QUESTION

The acceptance of hybrid Monte Carlo for a cubic Holstein model of BaBiO₃ can be estimated by P = erfc(√⟨ΔH⟩/2), where ΔH is the energy error of one leapfrog trajectory. The derivation assumes that ΔH is Gaussian.
(a) Show where this assumption enters.
(b) Drop it and derive the first correction to P.
(c) Evaluate the correction for the lattice specified in part (c), to first order in the electron-phonon coupling g.
(d) State what it does to the step size and the cost.

CONVENTIONS

Each Bi site i of a simple cubic lattice of N sites carries one local breathing coordinate x, in units of its oscillator length, coupled to the electrons by g x_i(n_i − 1). Imaginary time has L slices of width Δτ, so the field has V = NL components. Both spins have the same real fermion matrix M(x), and their weight det(MMᵀ) is written as an integral over a complex pseudofermion field φ with action φ†(MMᵀ)⁻¹φ. The trajectory energy is H = ½Σp² + S(x, φ), with unit masses and φ held fixed. Averages ⟨…⟩ are over the equilibrium density exp(−H), from which trajectories start. Forces are evaluated without solver error.

SOLUTION

(a) Where the assumption enters

Let U be a leapfrog trajectory followed by p → −p. Reversibility makes U its own inverse, and U preserves volume. Define

G(s) = ⟨exp(−sΔH)⟩ = (1/Z) ∫ exp[−(1−s)H(z) − sH(Uz)] dz.

Substituting z → Uz exchanges the two energies, so G(s) = G(1−s). Setting s = 1 gives ⟨exp(−ΔH)⟩ = G(0) = 1.

This identity alone does not fix the variance. If ΔH is Gaussian with mean m and variance σ², then ln G = −ms + σ²s²/2, and G(1) = 1 gives σ² = 2m. The relation ⟨ΔH⟩ = σ²/2 therefore uses the Gaussian assumption. So does the erfc formula, as part (b) shows.

(b) The first correction

By the symmetry, ln G is even about s = ½. If it has a power series there and at s = 0, it can be expanded in y = s(1−s):

ln G = −m y + b y² + …

The first coefficient is fixed by m = ⟨ΔH⟩. The second derivative at s = 0 gives σ² = 2m + 2b, hence

b = σ²/2 − ⟨ΔH⟩.

The Gaussian case is b = 0 with all higher coefficients zero.

The acceptance is P = ⟨min(1, exp(−ΔH))⟩. Two identities are needed:

min(1, e^(−δ)) = e^(−δ/2) e^(−|δ|/2),
e^(−|δ|/2) = (1/2π) ∫ e^(−iωδ)/(ω² + ¼) dω.

All ω integrals run from −∞ to ∞. Averaging gives

P = (1/2π) ∫ G(½ + iω)/(ω² + ¼) dω.

On this line y = ω² + ¼. For G = exp(−my), differentiation with respect to m gives dP/dm = −exp(−m/4)/(2√(πm)). With P = 1 at m = 0, this integrates to P₀ = erfc(√m/2).

To first order in b, G = exp(−my)(1 + b y²). One factor y cancels the denominator:

δP = (b/2π) ∫ (ω² + ¼) exp[−m(ω² + ¼)] dω
   = b (m + 2) exp(−m/4) / (8 √π m^(3/2)).

Here m is the actual mean ⟨ΔH⟩. A positive b raises the acceptance above the erfc value at the same mean.

(c) Size in the Holstein model

Phonon action. With w = ω₀Δτ = ħω₀/(k_B T L),

S_B = Σ [w x_τ²/2 + (x_(τ+1) − x_τ)²/(2w)],

summed over sites and slices. Its Fourier modes in imaginary time have curvatures

k_n = w + (4/w) sin²(πn/L), n = 0, …, L−1,

each occurring once per site.

Pseudofermions. To first order in g, the pseudofermion action at fixed φ is a constant plus a term linear in x. The linear term shifts the centres of the oscillators and leaves their curvatures alone. Measured from the shifted centres, the motion and the starting distribution are the same for every φ. Hence the distribution of ΔH has no term of first order in g, and the phonon curvatures suffice.

One mode. Let h = ε√k_n < 2, where ε is the leapfrog step, and let u be the displacement times √k_n. One step multiplies (u, p) by the matrix with rows

(1 − h²/2, h) and (−h(1 − h²/4), 1 − h²/2).

Put cos θ = 1 − h²/2 and γ = √(1 − h²/4). After ℓ steps the rows are

(cos ℓθ, sin ℓθ/γ) and (−γ sin ℓθ, cos ℓθ).

Call this matrix B and set A = BᵀB, so that det A = 1. Then ΔH = ½zᵀ(A − 1)z, where z = (u, p) has independent standard normal components. The Gaussian integral is

G(s) = det[1 + s(A − 1)]^(−1/2) = [1 + r s(1−s)]^(−1/2),

r = tr A − 2 = sin²(ℓθ) h⁴ / [16(1 − h²/4)].

All modes. The logarithms add. Expanding −½ ln(1 + ry) gives

m = ½ Σr,  b = ¼ Σr²,

with sums over all V modes. Thus b = m²/N_eff, where N_eff = (Σr)²/Σr² is the effective number of modes contributing to the energy error.

Numbers. Take 8³ = 512 sites, T = 300 K, L = 40 slices, and ℓ = 30 steps of ε = 0.035. The phonon energy ħω₀ = 60 meV is an assumed model parameter. Then:

V = 20480
w = 0.0580
⟨ΔH⟩ = m = 1.07
b = 1.24 × 10⁻⁴
N_eff = 9130
P₀ = erfc(√m/2) = 0.465
δP = 1.87 × 10⁻⁵
δP/P₀ = 4.02 × 10⁻⁵

The mean of R independent accept-reject decisions has variance P(1−P)/R. Its standard error equals δP when R = P₀(1−P₀)/δP² = 7.09 × 10⁸. These values belong to the model at first order in g.

The relative correction δP/P₀, to first order in b = m²/N_eff, is plotted against the mean energy error m for three fixed values of N_eff. It grows with m and falls as 1/N_eff. The lattice above, with N_eff = 9130, lies close to the lowest curve at the marked m.

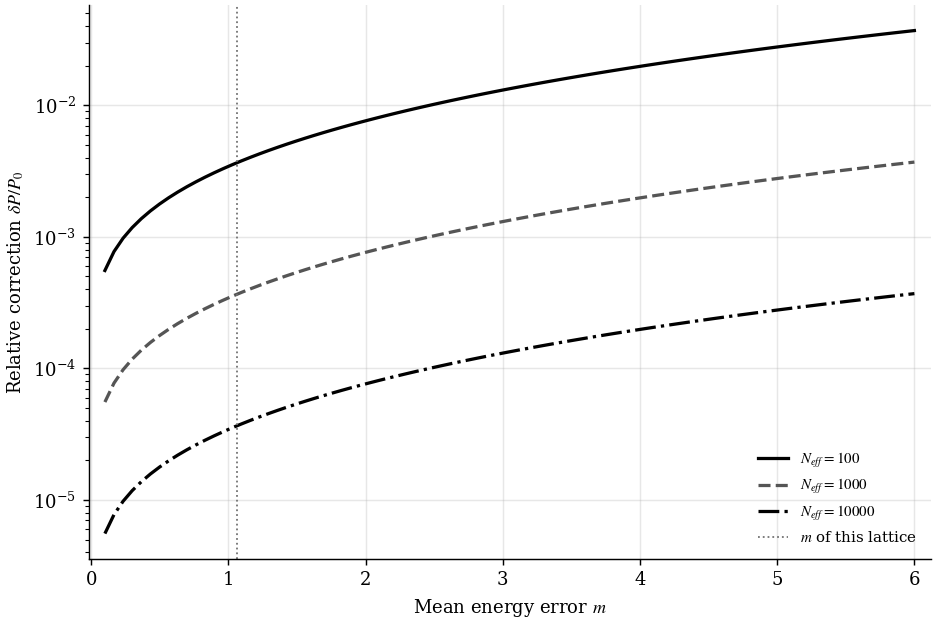

(d) Step size and cost

At a fixed target acceptance, the extra δP permits a larger mean energy error. Dividing δP by −dP₀/dm gives

δm = b(m + 2)/(4m).

At fixed trajectory length ℓε, the leading small-ε form of r is proportional to ε⁴. Hence m ∝ Vε⁴ when N grows at fixed L, and the Gaussian result is ε ∝ V^(−1/4). Keeping this leading form, the non-Gaussian correction changes the step by

δε/ε = δm/(4m) = (m + 2)/(16 N_eff) = 2.10 × 10⁻⁵.

The number of steps per trajectory is proportional to 1/ε. With work per step proportional to V times the solver iterations, the cost is

cost ∝ V^(5/4) × (solver iterations) × [1 − (m + 2)/(16 N_eff)].

In the leading form of r, the factor ε⁴ cancels from N_eff, so N_eff ∝ N at fixed L. At fixed m the correction therefore falls as 1/V. Dropping the Gaussian assumption changes the prefactor at finite volume and leaves the powers V^(−1/4) and V^(5/4) intact within this model.